Dear colleague,

Your conductivity and thermopower readings fix three parameters of a mobility-edge model: the distance of the edge from the Fermi level, the exponent with which conduction sets in, and the conductivity scale. I shall infer them, carry your errors through, and derive how the exponent depends on my premises.

## The readings

These values are made for the exercise and rounded as data are. They stand for a film of phosphorus-doped hydrogenated amorphous silicon, and what follows from them belongs to the model film.

| $T$ (K) | Conductivity $\sigma$ (S/m) | Thermopower $S$ (mV/K) |
|---|---|---|
| 300 | 0.251 | -1.01 |
| 330 | 0.601 | -0.94 |
| 360 | 1.25 | -0.86 |
| 390 | 2.41 | -0.82 |
| 420 | 3.95 | -0.76 |
| 450 | 6.46 | -0.72 |

I take the temperatures as free of error. The errors of the twelve readings are independent and of zero mean, with standard deviations, rounding included, of 2 % in $\sigma$ and 0.01 mV/K in $S$.

## The model

Let the film be homogeneous and in linear response. Electrons of charge $-e$ carry the current in independent energy channels of conductivity $\sigma_E$, without holes or phonon drag. With $f$ the Fermi function and $E_F$ the Fermi level, the Mott transport integrals are

$$\sigma=\int\sigma_E\left(-\frac{\partial f}{\partial E}\right)dE,\qquad S=-\frac{1}{eT\sigma}\int(E-E_F)\,\sigma_E\left(-\frac{\partial f}{\partial E}\right)dE.$$

I take $\sigma_E=0$ below the mobility edge $E_m$ and $\sigma_E=\sigma_0t^p$ above it, where $t=(E-E_m)/kT$, $k$ is Boltzmann's constant, and $p>-1$ so that the integrals converge. With $\eta=(E_m-E_F)/kT$,

$$-\frac{\partial f}{\partial E}\,dE=\frac{e^{-\eta-t}}{(1+e^{-\eta-t})^2}\,dt.\tag{1}$$

For non-degenerate electrons, $e^{-\eta}\ll1$, I replace the denominator by 1; the resulting error is bounded after the fit. The conductivity then contains $\int_0^\infty t^pe^{-t}dt=\Gamma(1+p)$. The thermopower is $-k/e$ times the mean of $\eta+t$ under the weight $t^pe^{-t}$, and the mean of $t$ is $\Gamma(2+p)/\Gamma(1+p)=1+p$. Hence

$$\sigma=\sigma_0\,\Gamma(1+p)\,e^{-\eta},\qquad S=-\frac ke\,(\eta+1+p).\tag{2}$$

## The inversion

For the fit I assume that $\sigma_0$, $p$ and $\Delta=E_m-E_F$ are independent of temperature. Define $x=1/kT$, $y=\ln(\sigma/\sigma_u)$ with $\sigma_u=1$ S/m, and $s=-eS/k$. Equation (2) becomes two straight lines with opposite slopes,

$$y=a-\Delta x,\qquad s=1+p+\Delta x,\qquad a=\ln\frac{\sigma_0\Gamma(1+p)}{\sigma_u}.$$

The standard deviations of the new variables are $u_y$ = 0.02, to first order, and $u_s$ = 0.116. I minimise

$$\chi^2=\sum_i\frac{(y_i-a+\Delta x_i)^2}{u_y^2}+\sum_i\frac{(s_i-1-p-\Delta x_i)^2}{u_s^2}.$$

Let a bar denote the mean over the $N=6$ temperatures, and put $\xi_i=x_i-\bar x$ and $X=\sum_i\xi_i^2$. The lines fitted separately give the energies

$$\Delta_\sigma=-\frac1X\sum_i\xi_iy_i,\qquad\Delta_S=\frac1X\sum_i\xi_is_i.$$

Because $\sum_i\xi_i=0$, the function to be minimised is, apart from a constant,

$$\frac{N(\bar y-a+\Delta\bar x)^2+X(\Delta-\Delta_\sigma)^2}{u_y^2}+\frac{N(\bar s-1-p-\Delta\bar x)^2+X(\Delta-\Delta_S)^2}{u_s^2}.$$

The choice of $a$ and $p$ makes the two terms in $N$ vanish, and the remaining terms are least at a weighted mean of the slopes. With $w=u_y^2/(u_y^2+u_s^2)$, the estimates, marked by hats, are

$$\hat\Delta=(1-w)\Delta_\sigma+w\Delta_S,\qquad\hat p=\bar s-1-\hat\Delta\bar x,\qquad\hat\sigma_0=\frac{\sigma_u\,e^{\bar y+\hat\Delta\bar x}}{\Gamma(1+\hat p)}.\tag{3}$$

Your table gives $\bar x$ = 31.54 eV⁻¹, $X$ = 116.2 eV⁻², $\bar y$ = 0.408, $\bar s$ = 9.883 and $w$ = 0.0288. The separate energies are $\Delta_\sigma$ = 251.7 meV and $\Delta_S$ = 262.6 meV.

## Random errors

The slopes are linear in the readings and have variances $u_y^2/X$ and $u_s^2/X$. The covariance of a slope with the mean of its own data is proportional to $\sum_i\xi_i$ and so vanishes. Thus $\bar y$, $\bar s$ and $\hat\Delta$ are uncorrelated, with variances $u_y^2/N$, $u_s^2/N$ and

$$u_\Delta^2=\frac{(1-w)^2u_y^2+w^2u_s^2}{X}=\frac{u_y^2u_s^2}{X(u_y^2+u_s^2)}.$$

Write $\psi$ for the derivative of $\ln\Gamma$ at $1+\hat p$. To first order, (3) gives

$$\delta\hat p=\delta\bar s-\bar x\,\delta\hat\Delta,\qquad\delta\ln\hat\sigma_0=\delta\bar y-\psi\,\delta\bar s+(1+\psi)\,\bar x\,\delta\hat\Delta.$$

Squaring and averaging yields the variances of $\hat p$ and $\ln\hat\sigma_0$,

$$u_p^2=\frac{u_s^2}{N}+\bar x^2u_\Delta^2,\qquad u_0^2=\frac{u_y^2+\psi^2u_s^2}{N}+(1+\psi)^2\bar x^2u_\Delta^2,$$

and averaging the product yields their covariance, $-\psi u_s^2/N-(1+\psi)\bar x^2u_\Delta^2$. With $\psi$ = 0.380, the results are:

| Parameter | Estimate | Standard error |
|---|---|---|
| $\Delta$ | 252.0 meV | 1.8 meV |
| $p$ | 0.94 | 0.07 |
| $\sigma_0$ | 4400 S/m | 8 % |

The correlation coefficient of $\hat p$ and $\ln\hat\sigma_0$ is -0.89, so an overestimate of the exponent tends to come with an underestimate of the scale. Had I used the thermopower alone, $u_s^2/X$ would replace $u_\Delta^2$ and the error of $p$ would be 0.34. The conductivity reduces this error more than fourfold by fixing the slope along which $s$ is extrapolated to $x=0$.

Compared with the line fitted to the thermopower alone, the joint fit is about as well determined at the centre of your readings but far better at $x=0$. The plot shows both lines for $s$, each with one standard error on either side, after I subtract $1+\hat\Delta x$ with $\hat\Delta$ held at 252.0 meV, so that the intercept is the exponent. The thermopower alone extrapolates to $p$ = 0.60 ± 0.34 and the joint fit to 0.94 ± 0.07.

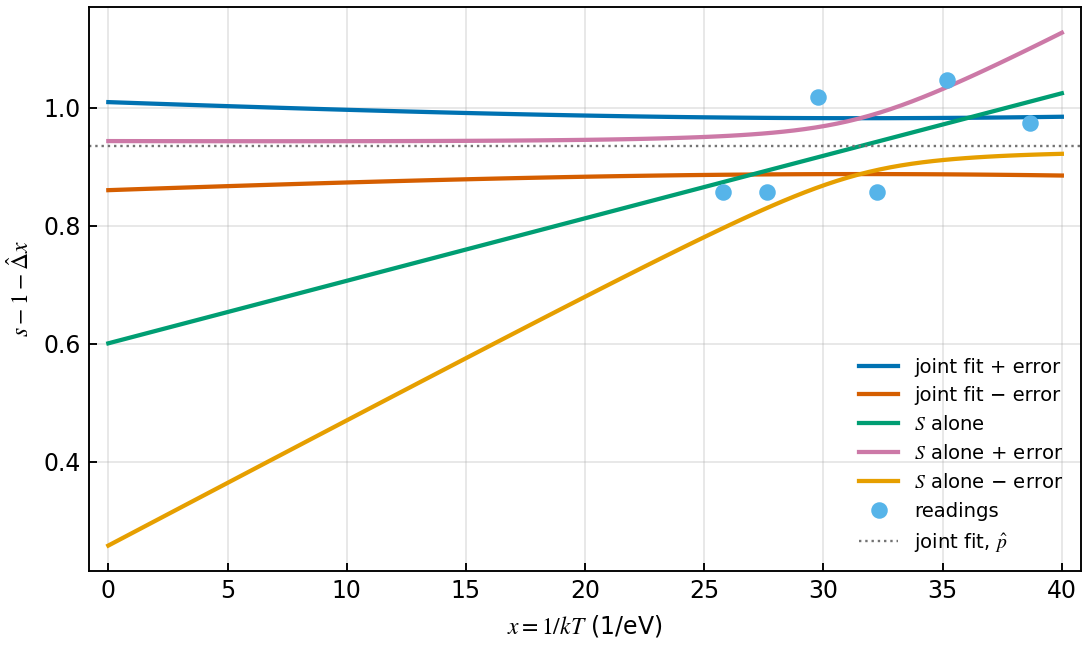

## Checks of the fit

The model requires $\Delta_\sigma$ and $\Delta_S$ to agree within their errors. They differ by 11 meV, less than twice the standard error of the difference, $\sqrt{(u_y^2+u_s^2)/X}$ = 11 meV. The minimum of $\chi^2$ is 5.7, against an expectation of 9 for twelve readings and three parameters.

The denominator dropped from (1) lies between 1 and $1+b$, where $b=(1+e^{-\eta})^2-1$. Restoring it changes each integral over $t$ by a factor between $1/(1+b)$ and 1. It therefore shifts $y$ by less than $b$ and $s$ by less than $(1+p)b$. The smallest fitted $\eta$ is 6.50, at 450 K, where these bounds are 0.0030 and 0.0058: below a fifth of $u_y$ and a tenth of $u_s$.

## Calibration errors

A common factor in all conductivities, from a wrong film thickness for instance, shifts $\bar y$ and leaves the slopes unchanged. It multiplies $\hat\sigma_0$ by that factor and leaves $\hat\Delta$ and $\hat p$ as they are.

A common factor $1+\epsilon$ in the thermopowers multiplies both $\bar s$ and $\Delta_S$. At fixed weights, (3) gives

$$\delta\hat p=\epsilon\,(\bar s-w\bar x\Delta_S).$$

An assumed gain error of 2 % shifts $\hat p$ by 0.19, more than twice its random error.

## Temperature-dependent parameters

Suppose now that $E_m-E_F=\Delta-\gamma T$ and $\sigma_0\propto T^m$. The drift $\gamma$ adds $\gamma/k$ to every $y_i$ and subtracts it from every $s_i$. The power $m$ adds $-m\ln(x_i/\bar x)$ and a constant to $y_i$, which changes $\Delta_\sigma$. For error-free readings, (3) then returns

$$\hat p=p-\frac\gamma k-c\,m,\qquad c=(1-w)\frac{\bar x}{X}\sum_i\xi_i\ln\frac{x_i}{\bar x},$$

with $c$ = 0.962 for your temperatures and errors. If $\sigma_E$ at fixed $E-E_m$ is independent of temperature, then $m=p$, and $p$ enters $\hat p$ with a weight of 0.038. Reading $\hat p$ as the exponent thus rests on the premises $m=0$ and $\gamma=0$.

With $m=0$ and any drift that keeps $p>-1$ and the electrons non-degenerate, the parameters

$$p=\hat p+\frac\gamma k,\qquad\sigma_0=\hat\sigma_0\,e^{-\gamma/k}\,\frac{\Gamma(1+\hat p)}{\Gamma(1+p)}$$

give the same two curves in (2), and hence the same $\chi^2$. An assumed $\gamma$ of 0.05 meV/K turns the result into $p$ = 1.52 and $\sigma_0$ = 1800 S/m. Smaller errors in the readings cannot separate these solutions.

The Fermi level cancels, whatever its temperature dependence, from the sum

$$Q=y+s=\ln\frac{\sigma_0\Gamma(1+p)}{\sigma_u}+1+p,$$

whose mean has the variance $(u_y^2+u_s^2)/N$. For constant $\sigma_0$ and a linear drift, your readings therefore fix $\Delta$ = 252.0 ± 1.8 meV, $Q$ = 10.29 ± 0.05 and $p-\gamma/k$ = 0.94 ± 0.07. An independent value of $\gamma$ then gives $p$ itself.

With best wishes